## Synthetic thickness period from two ellipsometric measurements

A transparent film of thickness $d$ and real index $n$ lies between air (index 1) and a substrate of index $N_s=n_s-ik_s$. Light of vacuum wavelength $\lambda$ arrives at angle $\theta$ from the normal. The layers are homogeneous and isotropic, with flat, parallel interfaces, and all reflected waves interfere coherently. Fields vary as $e^{+i\omega t}$. For a medium of index $N$ define

$$\kappa=\sqrt{N^2-\sin^2\theta},$$

with positive real part and non-positive imaginary part. The subscripts 0, 1 and $s$ on $N$ and $\kappa$ denote air, film and substrate in Problems 1 and 2. From medium $i$ to medium $j$ the Fresnel coefficients are

$$r^p_{ij}=\frac{N_j^2\kappa_i-N_i^2\kappa_j}{N_j^2\kappa_i+N_i^2\kappa_j},\qquad r^s_{ij}=\frac{\kappa_i-\kappa_j}{\kappa_i+\kappa_j}.$$

The measured quantity is $\rho=r^p/r^s=\tan\Psi\,e^{i\Delta}$.

### Problem 1: The period of one measurement

Show that $\rho$ is periodic in $d$, and find a period $D$.

**Solution.** One round trip through the film multiplies the wave by

$$X=e^{-i\varphi},\qquad \varphi=\frac{4\pi\kappa_1 d}{\lambda}.$$

For either polarization, the directly reflected wave and the waves that leave after one or more round trips add up to

$$r=r_{01}+t_{01}t_{10}r_{12}X\sum_{k=0}^{\infty}(r_{10}r_{12}X)^k .$$

Here the index 2 on a coefficient stands for the substrate. The Stokes relations give $r_{10}=-r_{01}$ and $t_{01}t_{10}=1-r_{01}^2$. With $|r_{01}r_{12}|<1$ the geometric series converges, and

$$r=r_{01}+\frac{(1-r_{01}^2)r_{12}X}{1+r_{01}r_{12}X}=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X}.$$

The thickness enters both polarizations through the same $X$. Write $a=r^p_{01}$, $b=r^p_{12}$, $u=r^s_{01}$ and $v=r^s_{12}$. Where $r^s\ne0$,

$$\rho=\frac{(a+bX)(1+uvX)}{(1+abX)(u+vX)} .$$

An increase of $\varphi$ by $2\pi$ restores $X$, and hence $\rho$. The corresponding increase of thickness is

$$D=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta}} .$$

The fringe phase is therefore $\varphi=2\pi d/D$.

### Problem 2: From the ellipsometric ratio to a fringe fraction

The indices, the angle and the wavelength are known. Recover $\varphi$ modulo $2\pi$ from a measured $\rho$.

**Solution.** Multiply the expression for $\rho$ by its denominator and collect powers of $X$:

$$AX^2+BX+C=0,$$

$$A=bv(a\rho-u),\quad B=\rho(v+abu)-(b+auv),\quad C=\rho u-a .$$

For $A\ne0$ there are two roots. A transparent film has real $\varphi$, so the physical root satisfies $|X|=1$. If the other root has a different modulus, the choice is unique. With reading errors, the root whose modulus is nearest to 1 is taken.

The argument of this root gives the fringe fraction

$$f=-\frac{\arg X}{2\pi}\pmod 1,\qquad 0\le f<1 .$$

The integer part of $d/D$ is lost. To include errors, write

$$m+f=\frac dD+e,$$

where the integer $m$ is the fringe order that makes $|e|<1/2$. The number $e$ is the error in cycles. It contains the reading error and the effect of any error in the indices used to compute $D$ and $X$.

### Problem 3: The period of the phase difference

Two measurements on the same film have periods $D_1>D_2$. Find the period of their phase difference in $d$. Specialize it to two angles at one wavelength.

**Solution.** Without errors,

$$\frac{\varphi_2-\varphi_1}{2\pi}=d\left(\frac1{D_2}-\frac1{D_1}\right).$$

The difference advances by one cycle when $d$ increases by

$$D_{12}=\frac{D_1D_2}{D_1-D_2}.$$

Without the ordering of the labels, the denominator is $|D_1-D_2|$. Since $D_{12}/D_2=D_1/(D_1-D_2)>1$, the synthetic period exceeds $D_2$. It exceeds $D_1$ too if $D_2>D_1-D_2$, that is, if $D_1<2D_2$.

In terms of the two measurement conditions, now labelled 1 and 2,

$$\frac1{D_{12}}=2\left|\frac{\kappa_2}{\lambda_2}-\frac{\kappa_1}{\lambda_1}\right|,\qquad \kappa_i=\sqrt{n_i^2-\sin^2\theta_i}.$$

Dispersion of the film index is thereby included. For two angles at one wavelength this becomes

$$D_{12}=\frac{\lambda}{2|\kappa_1-\kappa_2|}.$$

The period $D_{12}$ belongs to the difference. When $d$ grows by $D_{12}$, the first phase advances by $D_{12}/D_1=D_2/(D_1-D_2)$ cycles. The two separate phases both repeat at that step if and only if this ratio is an integer.

### Problem 4: When is the fringe order correct?

A nominal thickness $d_0$ is known. Use the phase difference for a coarse thickness, and use that thickness to find the orders $m_1$ and $m_2$. Derive the condition on the errors $e_1$ and $e_2$.

**Solution.** The coarse thickness is

$$d_c=D_{12}(f_2-f_1+M),$$

with the integer $M$ chosen to bring $d_c$ closest to $d_0$. For $M=m_2-m_1$, the definition of the errors gives

$$d_c=d+\delta_c,\qquad \delta_c=D_{12}(e_2-e_1).$$

This is the selected value if

$$|d-d_0|+|\delta_c|<\frac{D_{12}}2 ,$$

because it then lies within half a synthetic period of $d_0$. Assume this condition.

The order of the first measurement is estimated by rounding $\mu_1=d_c/D_1-f_1$ to the nearest integer. Since $d/D_1-f_1=m_1-e_1$,

$$\mu_1-m_1=\frac{\delta_c}{D_1}-e_1=\frac{D_2(e_2-e_1)}{D_1-D_2}-e_1=\frac{D_2e_2-D_1e_1}{D_1-D_2}\equiv\eta .$$

For the second measurement, $\mu_2=d_c/D_2-f_2$ and

$$\mu_2-m_2=\frac{D_1(e_2-e_1)}{D_1-D_2}-e_2=\eta .$$

Both orders have the same rounding error. They are correct if $|\eta|<1/2$, or

$$\boxed{|D_1e_1-D_2e_2|<\frac{D_1-D_2}{2}}$$

and wrong if the left side is larger than the right. The products $D_ie_i$ are the thickness errors of the two fine measurements. Their difference has to stay below half the difference of the periods.

The condition differs from $|\delta_c|<D_2/2$, because $\eta$ also contains the error of the fine phase with which $d_c$ is compared. Take $D_1=6$ and $D_2=5$ in some length unit, so that $D_{12}=30$.

- For $e_1=-1/5$ and $e_2=-3/25$, the coarse error is $12/5<5/2$. Yet $\eta=3/5$, and the orders are wrong.
- For $e_1=1/5$ and $e_2=3/10$, the coarse error is $3>5/2$. Yet $\eta=3/10$, and the orders are correct.

A bound on the coarse error alone is thus neither sufficient nor necessary for a given pair of errors.

### Problem 5: Tolerance and the price of a long period

Each fringe fraction has an error of at most $\epsilon$ cycles, and the two errors may have any signs. Find the largest safe $\epsilon$. Apply the result to two angles.

**Solution.** The magnitude of $\eta$ is largest when $e_1$ and $e_2$ have opposite signs and magnitude $\epsilon$:

$$|\eta|_{\max}=\epsilon\,\frac{D_1+D_2}{D_1-D_2}.$$

All allowed error pairs give the correct order if

$$\epsilon<\epsilon_{\max}=\frac{D_1-D_2}{2(D_1+D_2)} .$$

The condition on $M$ from Problem 4 is required as well. Multiplication by $D_{12}$ gives

$$D_{12}\,\epsilon_{\max}=\frac{D_1D_2}{2(D_1+D_2)} .$$

At a fixed value of the right side, a longer synthetic period has a proportionally smaller phase tolerance.

Requiring instead that the largest coarse error, $2\epsilon D_{12}$, stay below $D_2/2$ gives $\epsilon<(D_1-D_2)/(4D_1)$. Since $D_1+D_2<2D_1$, this bound is stricter than $\epsilon_{\max}$. As a bound for all error pairs it is sufficient, though not necessary.

For a numerical case, take a model oxide film with an assumed index of 1.457 at 633 nm, measured at 60° and 75°. The periods are 270 nm and 290 nm. They give $D_{12}=$ 3910 nm and $\epsilon_{\max}=$ 0.0179 cycles. For an assumed error bound of 0.02 cycles the correct order is not guaranteed, because the bound exceeds the tolerance.

### Problem 6: An oxide film on silicon at two wavelengths

An SiO$_2$ film on Si has a nominal thickness of 1000 nm, and its actual thickness is known to lie within 200 nm of that value. It is measured at $\theta=$ 70° with $\lambda_1=$ 633 nm and $\lambda_2=$ 543 nm. The made-up readings are

| Wavelength (nm) | $\Psi$ (degrees) | $\Delta$ (degrees) |
|---|---|---|
| 633 | 80.5 | 260 |
| 543 | 18.2 | 117 |

The optical model keeps the assumed film index 1.457 at $\lambda_1$ and assumes 1.460 at $\lambda_2$. The assumed substrate indices $n_s-ik_s$ have $n_s=$ 3.88 and $k_s=$ 0.02 at $\lambda_1$, and $n_s=$ 4.10 and $k_s=$ 0.03 at $\lambda_2$. The assumed bound on each fringe error remains $\epsilon=$ 0.02 cycles. Determine the orders and the thickness in this model.

**Solution.**

*Periods.* Problem 1 gives $D_1=$ 284 nm and $D_2=$ 243 nm. From Problem 3,

$D_{12}=$ 1673 nm.

*Safety of the order.* The tolerance is $\epsilon_{\max}=$ 0.0391 cycles, or 14.1° of fringe phase. It exceeds the assumed error bound. The fine thickness errors may differ by up to 20.6 nm before the order fails.

The tolerance of this two-wavelength pair lies above the assumed error bound of 0.02 cycles, whereas that of the two-angle pair in Problem 5 lies below it. The figure shows $\epsilon_{\max}$ against $D_{12}/D_1$, with $D_1$ the longer period of each pair, and vertical lines mark the two pairs. The tolerance falls as the ratio grows and meets the fixed error bound at $D_{12}/D_1=$ 12.

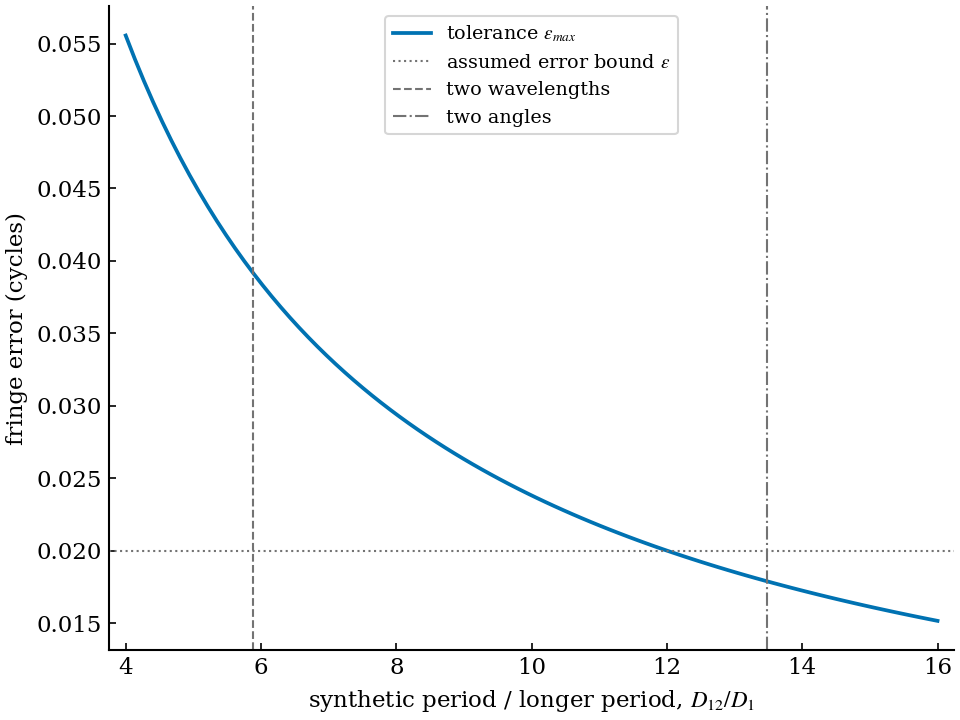

The choice of $M$ is safe too. The largest thickness deviation plus the largest coarse error is 267 nm, which is below $D_{12}/2=$ 837 nm.

*Fringe fractions.* The quadratic of Problem 2 is solved at each wavelength. The selected roots have moduli 1.00 and 1.01, while the rejected roots have moduli 11.5 and 2.72. The arguments of the selected roots give

$f_1=$ 0.518 and $f_2=$ 0.109.

*Coarse thickness.* The value of $M$ that brings the coarse thickness closest to nominal is 1. It gives $d_c=$ 990.1 nm.

*Orders.* The two estimates before rounding are $\mu_1=$ 2.97 and $\mu_2=$ 3.97. Hence $m_1=$ 3 and $m_2=$ 4.

*Fine thickness.* The separate measurements now give

$D_1(m_1+f_1)=$ 999.9 nm,

$D_2(m_2+f_2)=$ 998.5 nm.

With correct orders, these values differ by $D_1e_1-D_2e_2$. Their agreement alone does not certify the order. Raising both orders by one changes the difference by $D_1-D_2$, and rounding selects a difference of magnitude at most $(D_1-D_2)/2$ for any errors. The certificate is the independent bound $\epsilon<\epsilon_{\max}$, together with the condition on $M$.

To combine the measurements with equal weight for their phase errors, minimize

$$\sum_{i=1}^{2}\left(\frac dD_i-m_i-f_i\right)^2,\qquad \frac dD_i\equiv\frac d{D_i}.$$

Setting the derivative with respect to $d$ to zero gives

$$\hat d=\frac{(m_1+f_1)/D_1+(m_2+f_2)/D_2}{1/D_1^2+1/D_2^2}.$$

Substitution of $m_i+f_i=d/D_i+e_i$ bounds its error:

$$|\hat d-d|\le\epsilon\,\frac{1/D_1+1/D_2}{1/D_1^2+1/D_2^2}.$$

The result for the model film is $\hat d=$ 999.1 nm, with an error of at most 5.2 nm under the assumed phase bound. The phase difference selects the fringe orders, and the two separate phases then fix the thickness.